# How many lines can summed exposures put into one period?

Dear colleague,

Your SRAM cell repeats every 400 nm, and the scanner is dry ArF with wavelength 193 nm and numerical aperture 0.93. If several exposures add their doses in one resist film, and the film is then developed at one dose threshold, the number $N$ of separate lines per period obeys

$$N\le M,\qquad M=\left\lfloor \frac{2\,\mathrm{NA}\,P}{\lambda}\right\rfloor .$$

The number of exposures does not appear. For your cell $2\,\mathrm{NA}\,P/\lambda=3.85$, so $M=3$. A fourth line cannot be gained by adding another exposure before development. Below are two proofs, then what each assumes.

## Conventions

The pattern varies along $x$ and is uniform along $y$. I write $\theta=2\pi x/P$, so one period is one turn of a circle. A plane wave has the factor $e^{2\pi i f x}$, where $f$ is its spatial frequency along $x$ at the wafer. The lens passes waves with

$$|f|\le f_c=\frac{\mathrm{NA}}{\lambda}.$$

The resist stack is laterally uniform, so each wave keeps its $f$ inside it. I write the formulas for one Cartesian component of the field at one depth; the other components add terms of the same form to the dose.

Let $D(x)$ be the summed dose and $T$ the threshold, the same at every $x$. Put $g=D-T$. A line is a stretch on one chosen side of the threshold, and a gap is a stretch on the other side. Both have positive width. Going once round the circle, $N$ lines alternate with $N$ gaps, so $g$ changes sign at $2N$ distinct points. These are the edges. Both proofs bound their number.

## First derivation: diffraction orders and a polynomial

**One source point.** Let each mask have period $P$ at wafer scale. A source point that illuminates it with spatial frequency $f_s$ produces orders at $f_s+n/P$, with integer $n$. Let $n_-$ and $n_+$ be the lowest and highest orders that pass the lens. Both lie in a window of width $2f_c$, hence

$$\frac{n_+-n_-}{P}\le 2f_c .$$

Since $n_+-n_-$ is an integer, it is at most $M$. With $z=e^{i\theta}$ and order amplitudes $a_n$, the field is

$$E(x)=e^{2\pi i f_s x}\sum_{n=n_-}^{n_+}a_n z^n .$$

The factor in front has modulus one and drops out of the intensity:

$$|E(x)|^2=\sum_{n,n'}a_n a_{n'}^{*}\,z^{\,n-n'} .$$

Every exponent satisfies $|n-n'|\le M$. A source point from which no order passes contributes zero.

**All source points and exposures.** Different source points are mutually incoherent, so their intensities add. Successive exposures add their doses. Addition changes coefficients but creates no new exponent. Therefore

$$D(x)=\sum_{m=-M}^{M}d_m z^m,\qquad d_{-m}=d_m^{*}.$$

Masks, illuminations, focus settings, lateral shifts and dose weights may differ between exposures. They enter through the $d_m$.

**Counting edges.** Multiply $g$ by $z^M$:

$$Q(z)=z^M\,(D-T)=\sum_{m=-M}^{M}d_m z^{m+M}-T z^M .$$

This is a polynomial in $z$ of degree at most $2M$. If there is an edge, $g$ takes both signs, so $Q$ is not identically zero. By the fundamental theorem of algebra $Q$ has at most $2M$ zeros in the complex plane, and so at most $2M$ on the unit circle. Each position in one period corresponds to one point of that circle, and $z^M$ does not vanish there. The edges are therefore zeros of $Q$, which gives

$$2N\le 2M,\qquad N\le M .$$

## Second derivation: coherence and repeated differentiation

**The band limit without orders.** Now I make no use of source points or of the periodicity of a single mask. Let the field envelope in exposure $j$ be

$$E_j(x,t)=\int_{-f_c}^{f_c}A_j(f,t)\,e^{2\pi i f x}\,df ,$$

where $A_j$ may contain delta functions and may fluctuate in time. With angle brackets for the time average and $w_j\ge0$ for the dose weights,

$$D(x)=\int_{-f_c}^{f_c}\!\!\int_{-f_c}^{f_c}W(f,f')\,e^{2\pi i(f-f')x}\,df\,df',$$

$$W(f,f')=\sum_j w_j\langle A_j(f,t)A_j^{*}(f',t)\rangle .$$

The frequency $f-f'$ lies between $-2f_c$ and $2f_c$. Let the total dose have period $P$. Its frequencies are then $m/P$ with integer $m$, so those present satisfy $|m|\le 2f_cP$, that is $|m|\le M$.

Suppose there is at least one edge. Then $g$ is not constant, and it has a highest harmonic $m$ with $1\le m\le M$. In real form

$$g(\theta)=A_0+\sum_{k=1}^{m}A_k\cos(k\theta-\varphi_k),\qquad A_k\ge0\ (k\ge1),\quad A_m>0 .$$

**Differentiation loses no zeros.** Suppose a smooth periodic function has at least $2N$ distinct zeros on the circle. They divide the circle into at least $2N$ arcs. By Rolle's theorem the derivative vanishes inside each arc, so it too has at least $2N$ distinct zeros. The derivative is again smooth and periodic, and the argument can be repeated. Hence every derivative of $g$ has at least $2N$ distinct zeros.

**High derivatives have at most $2m$ zeros.** Two derivatives multiply harmonic $k$ by $-k^2$. For $n\ge1$ define

$$h_n(\theta)=\frac{(-1)^n}{A_m m^{2n}}\,\frac{d^{2n}g}{d\theta^{2n}}
=\cos(m\theta-\varphi_m)+e_n(\theta),$$

$$e_n(\theta)=\sum_{k=1}^{m-1}\frac{A_k}{A_m}\left(\frac{k}{m}\right)^{2n}\cos(k\theta-\varphi_k).$$

With

$$\delta_n=\sum_{k=1}^{m-1}\frac{A_k}{A_m}\left(\frac{k}{m}\right)^{2n}$$

we have $|e_n|\le\delta_n$ and $|e_n'|\le m\,\delta_n$. Each ratio $k/m$ is below one, so $\delta_n\to0$ as $n$ grows. Choose $n$ such that $\delta_n<1/2$.

At a zero of $h_n$ the leading cosine has magnitude at most $\delta_n$, which is below $1/2$. The zeros thus lie in the $2m$ arcs where $|\cos(m\theta-\varphi_m)|<1/2$. In each such arc the derivative of the leading cosine keeps one sign and has magnitude above $m\sqrt3/2$. The derivative of $e_n$ has magnitude below $m/2$ and cannot reverse that sign. So $h_n$ is strictly monotonic in each arc and has at most one zero there, which makes at most $2m$ zeros in all.

Together the two steps give

$$2N\le 2m\le 2M,\qquad N\le M .$$

If there is no edge, $N=0$ and the bound holds as well.

**A small check.** Take the model function $g=\cos\theta+r\cos3\theta$ with an assumed amplitude $r=0.05$. It has 2 sign changes per period. For its fourth derivative $\delta_2=0.247$, which is below $1/2$, and the count is 6. The weak third harmonic sets the final count, and the count for $g$ itself stays below it.

## The bound can be reached

For $M\ge1$, take a mask grating of period $P/M$, which also repeats with period $P$. Illuminate it from a source point with $f_s=M/(2P)$. Its orders are spaced by $M/P$, so two of them lie at $\pm M/(2P)$. Both pass, because $M\le 2f_cP$. The next ones lie at $\pm3M/(2P)$. They are blocked, because $2f_cP<M+1\le 2M<3M$. With nonzero amplitudes $a$ and $b$ of suitable phase, the dose is proportional to

$$|a|^2+|b|^2+2|a||b|\cos M\theta .$$

A threshold at $|a|^2+|b|^2$ gives $2M$ edges and $M$ lines. No smaller bound can therefore hold under the same premises.

In your cell this means 3 lines at a pitch of 133 nm. Four lines would need $2\,\mathrm{NA}\,P/\lambda\ge4$, or $\mathrm{NA}\ge2\lambda/P=0.965$, which is more than your lens has.

## Where a fourth line can come from

Consider two model exposures with doses, in units of their mean,

$$D_1=1+\cos2\theta,\qquad D_2=1-\cos2\theta .$$

Each contains harmonic 2, which your lens passes. Added in one film they give $D_1+D_2=2$, a constant without any edge.

Now develop each image in its own film at the assumed threshold $3/2$, and transfer both sets of cleared lines into one hard mask. The first set is where $\cos2\theta>1/2$, the second where $\cos2\theta<-1/2$. The sets do not overlap, and their union has 8 edges, hence 4 lines. In this model each line is 66.7 nm wide and each gap 33.3 nm.

The same edge count bounds this scheme. Every edge of a union is an edge of one of its parts. If $K$ separately developed patterns of period $P$ are united, there are at most $2KM$ edges and at most $KM$ lines. The gain comes from applying a threshold before the patterns are combined.

Why must the threshold come before the combination? The plot shows the two model doses and their sum over one period of 400 nm, with the threshold held at $3/2$. Each dose alone rises above the threshold in two separate stretches, which together make four lines, whereas the sum is flat and never crosses it.

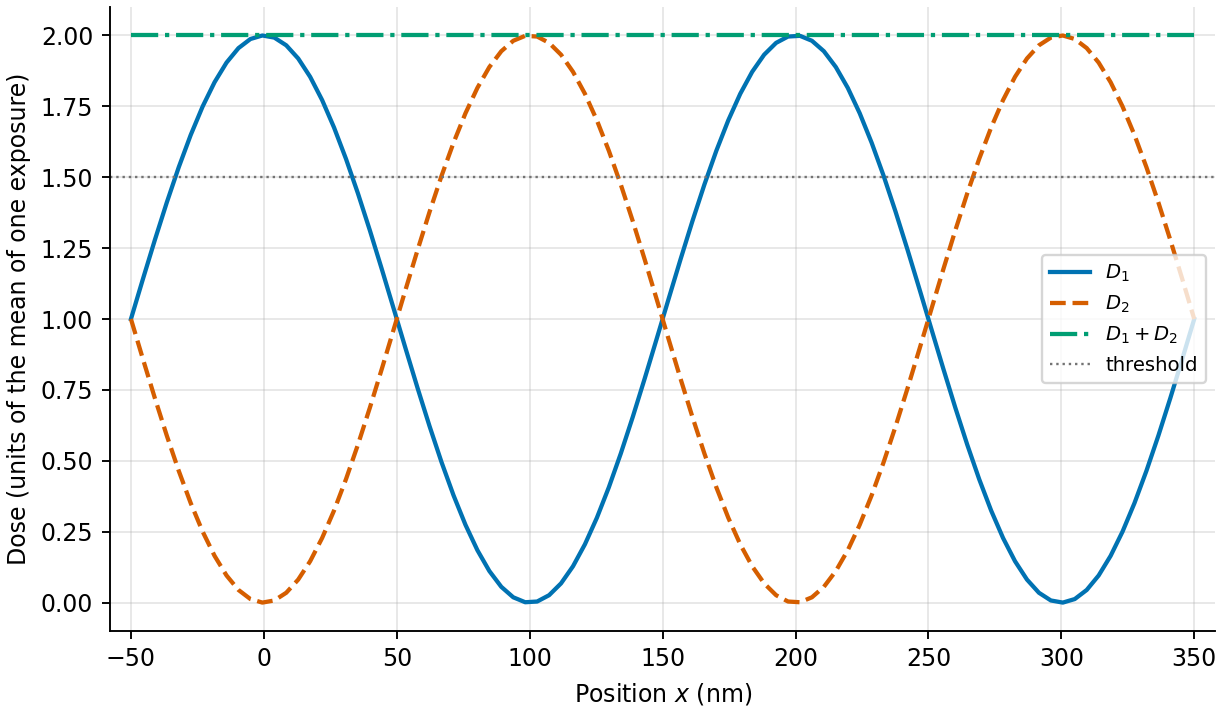

## What each route assumes

Both routes assume

- one wavelength and one numerical aperture for all exposures, and a laterally uniform resist stack;
- a resist that responds to the sum of the doses, with one threshold for all $x$;
- lines and gaps of positive width.

A linear blur that is the same at every $x$ may be added. It multiplies each $d_m$ by a number and creates no harmonic, so both proofs apply to the blurred dose.

The first route further assumes that every mask has period $P$ and that the source consists of mutually incoherent points. Its counting step uses the fundamental theorem of algebra. It covers all complex zeros with their multiplicity, so a point where the dose touches the threshold without crossing uses up at least two of the $2M$ zeros.

The second route asks for periodicity of the total dose alone. Single exposures may lack the period $P$, and the light within an exposure may have any state of partial coherence. Its counting step uses Rolle's theorem and the growth of the highest harmonic under differentiation. It works with distinct real zeros and needs no factorisation of a polynomial.